# Margin comments on the escape-rate formula for the diffusion coefficient

**1. At "consider an open slab": conventions and premises.**

A particle with $f\ge 2$ degrees of freedom follows a Hamiltonian flow on one energy shell, of dimension $2f-1$. It moves in the slab $0<x<L$, which is periodic in the transverse directions, so the Liouville volume is finite. It is removed when it first reaches a face. The *repeller* is the set of trajectories that stay in the slab for all positive and negative times.

Logarithms are natural, and exponents and entropies are rates per unit time. The notation $A\asymp B$ means that $A/B$ lies between two positive constants, which may depend on $L$ but not on the time or the trajectory. There are three premises.

- **P1, hyperbolicity.** The repeller is compact and uniformly hyperbolic, with $f-1$ expanding and $f-1$ contracting directions. A Poincaré section with a smooth return map carries a finite, mixing Markov partition into cells. The return time lies between two positive bounds. The return time and the logarithm of the expansion factor per return are Hölder continuous.
- **P2, ensemble.** The initial density lies between two positive bounds relative to the Liouville measure. Apart from a bounded time at the beginning and end of its stay, a trajectory passes from cell to cell of the partition.
- **P3, diffusion.** For large $L$, the slowest decay of the particle number is that of the diffusion equation. Its coefficient $D$ and the extrapolation length $\ell_e\ge0$ in its boundary conditions are independent of $L$.

The derivation computes one decay rate twice, from P1 and P2 and then from P3.

**2. At "the particles escape exponentially": survival is a sum over histories.**

A *history* $w$ of duration $t$ is an allowed sequence of cells, continued up to the first return at or after time $t$. Let $\Lambda_w$ be the factor by which the flow expands $(f-1)$-dimensional volume in the unstable directions along $w$.

This factor belongs to the history as a whole. Two trajectories with the same history approach each other exponentially from either end of the time interval towards its middle. By Hölder continuity, the differences between their logarithmic expansion factors are bounded by two geometric series. Their total expansions therefore agree up to a factor that is bounded independently of $t$.

The initial points with history $w$ span a cell in the stable directions. In the unstable directions they form a piece that fills a cell after expansion by $\Lambda_w$. Their volume is thus $\asymp1/\Lambda_w$. Different histories have disjoint interiors, so by P2 the survival probability is

$$P(t)\asymp\sum_w\frac1{\Lambda_w}.\tag{1}$$

The escape rate is defined at fixed $L$ by

$$\gamma=-\lim_{t\to\infty}\frac1t\ln P(t).\tag{2}$$

**3. At "average over the repeller": the measure has to be named.**

If $\gamma>0$, the repeller has zero Liouville volume, and averages on it need another measure. Under P1 the theorem of Sinai, Ruelle and Bowen on Gibbs measures supplies, for each real $\sigma$, an ergodic invariant measure with

$$\mu(w)\asymp\frac{e^{\sigma T_w-m\Pi(\sigma)}}{\Lambda_w}$$

for sequences of $m$ returns with total duration $T_w$. The normalising function $\Pi(\sigma)$ is the topological pressure. Because the return time has positive bounds, $\Pi$ increases continuously and strictly from $-\infty$ to $+\infty$, and so it has a single zero. Choose $\sigma$ at this zero.

For a history of duration $t$, the difference $T_w-t$ is bounded, so $\mu(w)\asymp e^{\sigma t}/\Lambda_w$. Summing over histories and using (1) gives $1\asymp e^{\sigma t}P(t)$. Hence the limit (2) exists, $\sigma=\gamma$, and

$$\mu(w)\asymp\frac{e^{\gamma t}}{\Lambda_w}\asymp\frac{1/\Lambda_w}{P(t)}.\tag{3}$$

Up to a bounded factor, $\mu(w)$ is the fraction of the survivors that have followed $w$. This is the *natural measure* of the repeller. Extending it from the section to the flow weights each point by its return time, which preserves (3). The exponents, entropy and dimension of the repeller below all refer to this measure.

**4. At "escape is stretching minus entropy".**

The logarithm of (3) is

$$-\ln\mu(w)=\ln\Lambda_w-\gamma t+O(1),$$

with a remainder bounded uniformly in $w$. Multiply by $\mu(w)/t$ and sum, using $\sum_w\mu(w)=1$:

$$-\frac1t\sum_w\mu(w)\ln\mu(w)=\frac1t\sum_w\mu(w)\ln\Lambda_w-\gamma+O(1/t).$$

The Markov partition is generating. By the Kolmogorov–Sinai theorem, with Abramov's formula to convert entropy per return into entropy per time, the left side tends to the entropy $h_{\rm KS}$. By Oseledets' theorem, the growth rate of unstable volume is the sum of the positive Lyapunov exponents, and this is the limit of the first term on the right. Therefore

$$\gamma=\sum_{\lambda_i>0}\lambda_i-h_{\rm KS}.\tag{4}$$

A typical history has Liouville volume $e^{-t\sum\lambda_i}$, and there are $e^{th_{\rm KS}}$ typical histories, both to exponential order. Equation (4) says that their product decays at the rate of the survival probability. For $\gamma=0$ it reduces to Pesin's identity.

**5. At "for two degrees of freedom": which dimension is meant.**

For $f=2$ there is one positive exponent $\lambda$. On an unstable curve, the points with history $w$ form an interval of length $\varepsilon_w\asymp1/\Lambda_w$, whose conditional measure is $\asymp\mu(w)$. The *partial information dimension* $d_I$ is the limiting ratio of the logarithms of measure and length as the interval shrinks to a typical point.

The Shannon–McMillan–Breiman theorem gives $t^{-1}\ln\mu(w)\to-h_{\rm KS}$, and the ergodic theorem gives $t^{-1}\ln\varepsilon_w\to-\lambda$. Taking the ratio and inserting it in (4),

$$d_I=\frac{h_{\rm KS}}{\lambda},\qquad\gamma=\lambda\,(1-d_I).\tag{5}$$

Young's theorem for ergodic hyperbolic measures of smooth surface maps, applied to the section, gives the dimension there as $h_{\rm KS}/\lambda+h_{\rm KS}/|\lambda_-|$, where $\lambda_-$ is the negative exponent. Conservation of phase volume makes $\lambda_-=-\lambda$, and the flow direction adds one dimension. The information dimension of the repeller in the three-dimensional energy shell is thus $2d_I+1$. Its full codimension is $2(1-d_I)$, and using that in place of $1-d_I$ would double the escape rate.

**6. At "diffusion gives $\gamma=D(\pi/L)^2$": the boundary drops out.**

By P3, the density averaged over the transverse directions obeys

$$\partial_t\rho=D\,\partial_x^2\rho,\qquad \rho=\ell_e\,\partial_x\rho\ \text{ at }x=0,\qquad\rho=-\ell_e\,\partial_x\rho\ \text{ at }x=L.$$

Try $\rho=\sin(kx+\delta)\,e^{-Dk^2t}$. The left face requires $\tan\delta=k\ell_e$, and the right face requires $\tan(kL+\delta)=-k\ell_e$. Together they give

$$kL+2\arctan(k\ell_e)=j\pi,\qquad j=1,2,\dots\tag{6}$$

The left side increases with $k$, so $j=1$ is the slowest mode. That mode is positive inside the slab and hence is present in any positive initial density. With $k$ now denoting its wave number, $\gamma=Dk^2$.

Since $0\le\arctan y\le y$ for $y\ge0$, equation (6) gives $\pi/(L+2\ell_e)\le k\le\pi/L$. Therefore

$$\frac{D}{(1+2\ell_e/L)^2}\le\left(\frac L\pi\right)^2\gamma\le D.\tag{7}$$

The equality $\gamma=D(\pi/L)^2$ holds at finite $L$ for $\ell_e=0$. For any fixed $\ell_e$ it holds asymptotically.

**7. At "equating the two rates": the result and the order of limits.**

By P3, the rates in (4) and (7) are the same. Both bounds in (7) tend to $D$, so

$$\boxed{D=\lim_{L\to\infty}\left(\frac L\pi\right)^2\left[\sum_{\lambda_i>0}\lambda_i(L)-h_{\rm KS}(L)\right]}\tag{8}$$

and, for two degrees of freedom, by (5),

$$\boxed{D=\lim_{L\to\infty}\left(\frac L\pi\right)^2\lambda(L)\,\bigl[1-d_I(L)\bigr].}\tag{9}$$

The limit $t\to\infty$ is contained in the definitions of $\lambda_i$, $h_{\rm KS}$ and $d_I$, and it is taken first. By (6), the gap between the two slowest rates is asymptotically $3D\pi^2/L^2$. The time needed to single out the slowest mode therefore grows as $L^2/D$.

**8. At the argument in $\lambda_i(L)$: the closed system's exponent cannot be put into (8).**

A solvable map shows this. Take a row of $M\ge2$ unit squares, and cut each into vertical strips of widths $p$, $1-2p$ and $p$, with $0<p<1/2$. In one time step, each strip is stretched to unit width and compressed in height so that its area is kept. The three strips go to the left neighbour, the same square and the right neighbour, where the arrivals are stacked. Points sent to position $0$ or $M+1$ are removed, so $L=M+1$. The steps are independent with mean square $2p$, which gives $D=p$.

The transition matrix has entries $W_{ii}=1-2p$ and $W_{i,i\pm1}=p$, the reciprocals of the expansion factors. With $\kappa=\pi/L$, its positive eigenvector is $u_i=\sin\kappa i$, with eigenvalue

$$\chi=1-2p+2p\cos\kappa=e^{-\gamma}.$$

Define a Markov chain by

$$Q_{ij}=\frac{W_{ij}u_j}{\chi u_i},\qquad\mu_i=\frac2L\,u_i^2.$$

The rows of $Q$ sum to one, and $\mu_i$ is stationary because $\mu_iQ_{ij}$ is symmetric. Along a path of $t$ steps from $i$ to $j$ the intermediate factors $u$ cancel, leaving the probability $(2/L)\,u_iu_j\,\chi^{-t}/\Lambda_w$. This has the form (3), so the chain is the natural measure. Its exponent and entropy are

$$\lambda=-\sum_{ij}\mu_iQ_{ij}\ln W_{ij},\qquad h_{\rm KS}=-\sum_{ij}\mu_iQ_{ij}\ln Q_{ij}.$$

In $h_{\rm KS}$ the average of $\ln(u_j/u_i)$ vanishes by stationarity. Thus $h_{\rm KS}=\lambda+\ln\chi$, which is (4). The probability of staying in a square is $(1-2p)/\chi$ for every $i$, so

$$\lambda=-\ln p+\frac{1-2p}{\chi}\ln\frac p{1-2p}.$$

Let $\lambda_\infty$ be the value at $\chi=1$, which belongs to the closed system. Expanding with $\chi=1-p\kappa^2+O(\kappa^4)$,

$$\gamma=p\kappa^2+O(\kappa^4),\qquad\lambda-\lambda_\infty=p(1-2p)\,\kappa^2\ln\frac p{1-2p}+O(\kappa^4).$$

The first relation confirms (8), with $D=p$. The second shows that the exponent shifts at the same order as the escape rate. Using $\lambda_\infty-h_{\rm KS}(L)$ in (8) would give $p\,[1-(1-2p)\ln(p/(1-2p))]$, which differs from $D$ unless $p=1/3$. In (9), by contrast, $\lambda(L)$ is a factor, and it may be replaced by its limit whenever that is finite and positive.

**9. At "dilute random Lorentz gas": the transport side.**

A point particle of speed $v$ moves in a plane and reflects specularly from fixed discs of radius $a$. The discs are placed at random with number density $n$, and $na^2\ll1$. Take successive collisions to be independent, with Poisson statistics and uniformly distributed impact parameter. The collision frequency is $\nu=2nav$, and the mean free path is $\ell=1/(2na)$.

The impact parameter is $a\sin\phi$, where $\phi$ is the angle of incidence. Thus $\phi$ has density $\tfrac12\cos\phi$ on $(-\pi/2,\pi/2)$. The velocity turns through $\theta=\pi-2\phi$, so $\langle\sin\theta\rangle=0$ and $\langle\cos\theta\rangle=2\langle\sin^2\phi\rangle-1=-1/3$. Each collision multiplies the mean velocity by $-1/3$, and summing over the number of collisions gives

$$\langle\mathbf v(t)\cdot\mathbf v(0)\rangle=v^2e^{-\nu t}\sum_{m=0}^\infty\frac{(-\nu t/3)^m}{m!}=v^2e^{-4\nu t/3}.$$

The Green–Kubo formula in two dimensions then yields

$$D=\frac12\int_0^\infty v^2e^{-4\nu t/3}\,dt=\frac38\,v\ell.\tag{10}$$

To fix $\ell_e$, adopt a closure. The distribution of the angle $\psi$ between the velocity and the $x$ axis is taken to be $[\rho+(2J/v)\cos\psi]/2\pi$, which has density $\rho$ and current $J=-D\,\partial_x\rho$, and the total incoming flux at each face is set to zero. At $x=0$, multiplying by $v\cos\psi$ and integrating over $|\psi|<\pi/2$ gives $v\rho/\pi+J/2=0$. Hence

$$\ell_e=\frac{\pi D}{2v}=\frac{3\pi}{16}\,\ell.\tag{11}$$

By (7), the limits (8) and (9) do not depend on this closure.

**10. At "its Lyapunov exponent": the dynamical side.**

A narrow fan of trajectories has a wavefront with radius of curvature $r$. A free flight of length $s$ multiplies the width of the fan by $1+s/r$. A reflection keeps the width and changes the curvature according to the mirror equation for oblique incidence,

$$\frac1{r_+}=\frac1{r_-}+\frac2{a\cos\phi}.$$

Before a collision, $r_-$ exceeds the length of the preceding flight, which is of order $\ell$. To leading order in $a/\ell$, therefore, $r_+=\tfrac12a\cos\phi$, and the next flight stretches the fan by $2s/(a\cos\phi)$.

The flight lengths have density $e^{-s/\ell}/\ell$, so $\langle\ln s\rangle=\ln\ell-C$, where $C$ is Euler's constant. With $b=\sin\phi$, the angular average is $\langle\ln\cos\phi\rangle=\tfrac12\int_0^1\ln(1-b^2)\,db=\ln2-1$. The exponent of the closed dilute gas is the collision frequency times the mean logarithmic stretch:

$$\lambda_0=\nu\left\langle\ln\frac{2s}{a\cos\phi}\right\rangle=\nu\left[\ln\frac\ell a+1-C\right].\tag{12}$$

The stretch is unbounded near grazing incidence, so P1 is not claimed for the discs. The argument of comment 4 still goes through if the logarithm of (3) holds with a remainder $o(t)$. This weaker estimate, the relation $d_I=h_{\rm KS}/\lambda$, P3 and the limit $\lambda(L)\to\lambda_0$ are premises of the Lorentz model. Equations (9), (10) and (12) then give

$$\lim_{L\to\infty}\left(\frac L\ell\right)^2(1-d_I)=\frac{\pi^2D}{\lambda_0\ell^2}=\frac{3\pi^2}{8\,[\ln(\ell/a)+1-C]}.\tag{13}$$

**11. A numerical illustration.**

Let the Lorentz slab be a model two-dimensional semiconductor channel between two absorbing contacts. Independent classical carriers of one speed scatter from circular holes in it. The assumed parameters are $a$ = 10 nm, $n$ = 5 × 10⁹ cm⁻² and $v$ = 10⁵ m/s, and the results are those of this model.

The dilution parameter is $na^2$ = 0.0050. The mean free path is 1000 nm, and the collision frequency is 1.00 × 10¹¹ s⁻¹. Equations (10), (11) and (12) give $D$ = 375 cm²/s, $\ell_e$ = 589 nm and $\lambda_0$ = 5.03 × 10¹¹ s⁻¹.

For each width, solving (6) with $j=1$ gives $\gamma=Dk^2$, which by (4) is the difference $\lambda-h_{\rm KS}$ on the repeller. The last column is the leading large-$L$ form of $1-d_I$.

| $L/\ell$ | $\lambda-h_{\rm KS}$ (s⁻¹) | $(L/\pi)^2(\lambda-h_{\rm KS})$ (cm²/s) | $\gamma/\lambda_0$ |
|---|---|---|---|
| 20 | 8.25 × 10⁸ | 335 | 0.00164 |
| 100 | 3.62 × 10⁷ | 366 | 7.19 × 10⁻⁵ |
| 500 | 1.47 × 10⁶ | 373 | 2.93 × 10⁻⁶ |

The third column rises towards $D$ from below and stays within the bounds (7). By (13), the partial codimension $1-d_I$ behaves asymptotically as 0.736 $(\ell/L)^2$. As the channel widens, the information dimension $2d_I+1$ of the repeller tends to 3, while the product $(L/\pi)^2\lambda(1-d_I)$ tends to the diffusion coefficient, 375 cm²/s.

The width $L/\ell$ is varied continuously in the figure, which shows $(L/\pi)^2(\lambda-h_{\rm KS})$ from (6) at fixed $\ell$ = 1000 nm and $\ell_e$ = 589 nm, with the tabulated widths marked. The curve stays just above the lower bound in (7), so the channel decays almost as if it had width $L+2\ell_e$ and a density vanishing at its faces. The limit $D$ in (8) is therefore approached slowly, with a relative deficit of about $4\ell_e/L$ at large $L$.

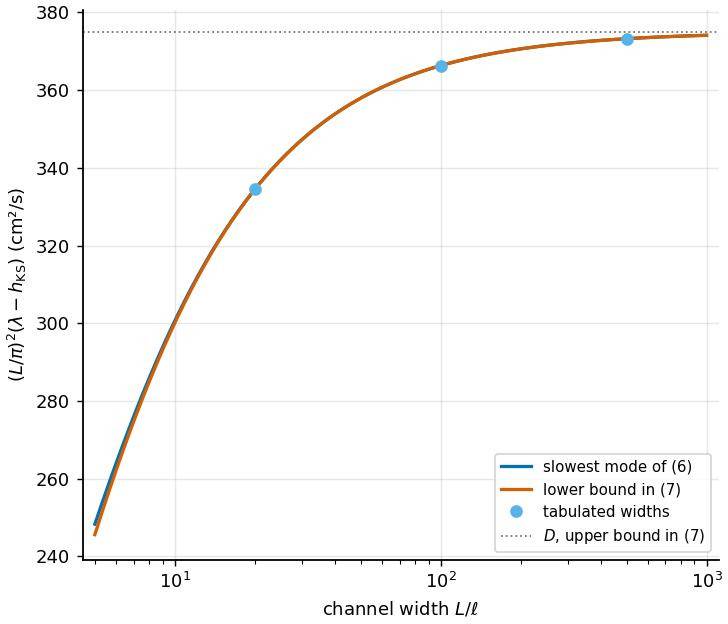

